# The fixed mode shape behind $f=f_0\sqrt{1\pm s}$

**At "two matched beams".** Take two identical, uniform, undamped Euler–Bernoulli beams of length $L$, bending stiffness $EI$ and mass per length $\mu$, in linear vibration. A proof mass applies axial forces $+N$ and $-N$, with tension positive and $N$ proportional to a steady acceleration. Let $x$ be the distance from the midpoint in units of $L$, and let primes denote $d/dx$. A mode $w(x)$ of frequency $f$ obeys

$$w''''-p\,w''=\lambda w,\qquad p=\frac{NL^2}{EI},\qquad \lambda=\frac{\mu(2\pi f)^2L^4}{EI}.$$

The ends are rigidly clamped: $w=w'=0$ at $x=\pm\tfrac12$. Brackets $\langle\cdot\rangle$ denote the integral over $x$ between the ends.

**At "the quadratic error cancels".** With $f_0$ the unloaded frequency and $s$ proportional to $N$, the square-root law gives

$$\Delta f=f_0\left(\sqrt{1+s}-\sqrt{1-s}\right)=f_0\left[s+\frac{s^3}{8}+O(s^5)\right].$$

The relative scale-factor error, defined as $\varepsilon=\Delta f/(f_0s)-1$, is $s^2/8$ at leading order. The cancellation follows from the matching, because $f(s)-f(-s)$ is odd for any function $f$. The coefficient $1/8$ comes from the square root.

**At the square root, where the assumption enters.** Multiply the beam equation by $w$ and integrate by parts:

$$\lambda=\frac{\langle w''^2\rangle+p\langle w'^2\rangle}{\langle w^2\rangle}.$$

Now assume that the load leaves the mode shape unchanged. Then $w$ is the unloaded fundamental $\phi_0$, with eigenvalue $\lambda_0$ and $\langle\phi_0^2\rangle=1$, and

$$\frac{f^2}{f_0^2}=\frac{\lambda}{\lambda_0}=1+s,\qquad s=\frac{K_{00}\,p}{\lambda_0},\qquad K_{00}=\langle\phi_0'^2\rangle .$$

For pinned ends the assumption would hold, since $\cos\pi x$ solves the beam equation at every $p$, with $\lambda=\pi^4+\pi^2p$. For clamped ends it has to be tested against the other modes.

**At "unchanged shape".** The load preserves the mirror symmetry of the beam, so the even modes suffice. Without load they are

$$\phi_n=\frac{\cos k_nx}{\cos(k_n/2)}-\frac{\cosh k_nx}{\cosh(k_n/2)},\qquad \lambda_n=k_n^4 .$$

Here $k_0<k_1<\dots$ are the positive roots of $\tan(k/2)+\tanh(k/2)=0$, and the $\phi_n$ are orthonormal. With $t_n=\tanh(k_n/2)$, integration gives the load matrix $K_{mn}=\langle\phi_m'\phi_n'\rangle$:

$$K_{nn}=k_nt_n(k_nt_n-2),\qquad K_{mn}=-\frac{8k_m^2k_n^2\,(k_nt_n-k_mt_m)}{k_n^4-k_m^4}\quad(m\ne n).$$

The first values are $k_0$ = 4.730, $\lambda_0$ = 500.6, $K_{00}$ = 12.30 and $K_{01}$ = −9.73. Since $K_{01}\neq0$, the load mixes $\phi_1$ into the fundamental, and the shape of a clamped beam changes.

**Dropping the assumption.** Write $w=\phi_0+\sum_n c_n\phi_n$, with all sums starting at 1. Projecting the beam equation on $\phi_0$ and on $\phi_n$ gives

$$\lambda-\lambda_0=pK_{00}+p\sum_nK_{0n}c_n,\qquad (\lambda_n-\lambda)\,c_n=-pK_{0n}-p\sum_mK_{nm}c_m .$$

Define $u_n=K_{0n}/(\lambda_n-\lambda_0)$. Solving the second equation order by order yields

$$c_n=-p\,u_n+p^2\,\frac{\sum_mK_{nm}u_m-K_{00}u_n}{\lambda_n-\lambda_0}+O(p^3).$$

Insert this in the first equation and replace $p$ by $\lambda_0s/K_{00}$:

$$\frac{f^2}{f_0^2}=1+s-\beta s^2+\gamma s^3+O(s^4),$$

$$\beta=\frac{\lambda_0}{K_{00}^2}\sum_n\frac{K_{0n}^2}{\lambda_n-\lambda_0},\qquad \gamma=\frac{\lambda_0^2}{K_{00}^3}\left(\sum_{m,n}u_mK_{mn}u_n-K_{00}\sum_nu_n^2\right).$$

Every term of $\beta$ is positive, so at second order the change of shape lowers the frequency under tension and compression alike. Summing through $n=12$ gives $\beta$ = 0.0249 and $\gamma$ = 0.00527. Neither number contains a dimension or a material constant.

**At the coefficient 1/8.** The square root of the new series is

$$\frac{f}{f_0}=1+\frac s2-\left(\frac18+\frac\beta2\right)s^2+\left(\frac1{16}+\frac\beta4+\frac\gamma2\right)s^3+O(s^4).$$

Subtracting the same expression at $-s$ gives

$$\boxed{\;\varepsilon=\left(\frac18+\frac\beta2+\gamma\right)s^2+O(s^4)\;}$$

The linear scale factor is unchanged, and the quadratic term of $\Delta f$ still cancels. Although $-\beta s^2$ is even, it survives the subtraction, because the square root multiplies it by $s$.

The coefficient rises from $1/8$ to 0.143, that is by $4\beta+8\gamma$ = 14 %. The correction has the same order in $s$ as the term it corrects, so this percentage persists as the measuring range is reduced.

**At "1 percent full scale".** Take this as the first-order shift $s/2$ of each beam, so that $s$ = 0.020 at full scale. For a model silicon-on-insulator (SOI) beam, assume a length of 400 µm, a width $W$ = 4 µm in the direction of vibration, a device layer of thickness $H$ = 25 µm, a modulus $E$ = 170 GPa and a density $\rho$ = 2300 kg/m³.

With $I=HW^3/12$ and $\mu=\rho HW$, the model has $f_0$ = 221 kHz. Full scale corresponds to $p$ = 0.814, a force of 0.115 mN and a linear output $f_0s$ = 4.42 kHz.

| At full scale, leading order | Fixed shape | Shape free to change |
|---|---|---|
| Scale-factor error $\varepsilon$ (ppm) | 50.0 | 57.1 |
| $\Delta f-f_0s$ in the model (Hz) | 0.221 | 0.252 |

A readout that measures the difference $\Delta f$ and inverts the square-root formula for $\Delta f$ infers the value $s+(\beta/2+\gamma)s^3$ in place of $s$. It therefore overstates the full-scale acceleration by 7.1 ppm, whatever the assumed dimensions.

**At the omitted orders.** The function

$$w=\frac{\cos qx}{\cos(q/2)}-\frac{\cosh rx}{\cosh(r/2)}$$

vanishes at both ends and solves the loaded beam equation when $r^2-q^2=p$ and $q^2r^2=\lambda$. Zero slope at the ends requires

$$q\tan(q/2)+r\tanh(r/2)=0 .$$

Solving this for the fundamental at the two full-scale loads $\pm p$ gives $\varepsilon$ = 57.1 ppm without any series. The boxed term differs from this value by 0.01 ppm, less than one percent of the correction due to the change of shape.

Does the fixed shape become a good assumption for $\varepsilon$ when the load is small enough? The plot shows $\varepsilon/s^2$ against the first-order shift $s/2$, from the exact clamped-end condition and from the square-root law, each with its leading-order value and neither depending on the beam's dimensions or material. As the load falls, the omitted orders fade but the gap remains: the exact curve tends to 0.143 and the square-root law to $1/8$, so the true error stays 14 % larger.

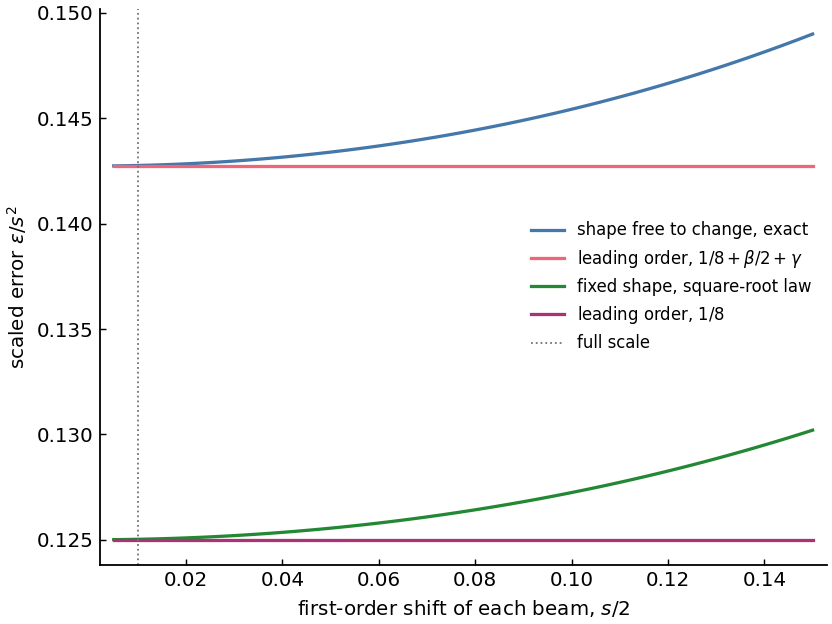

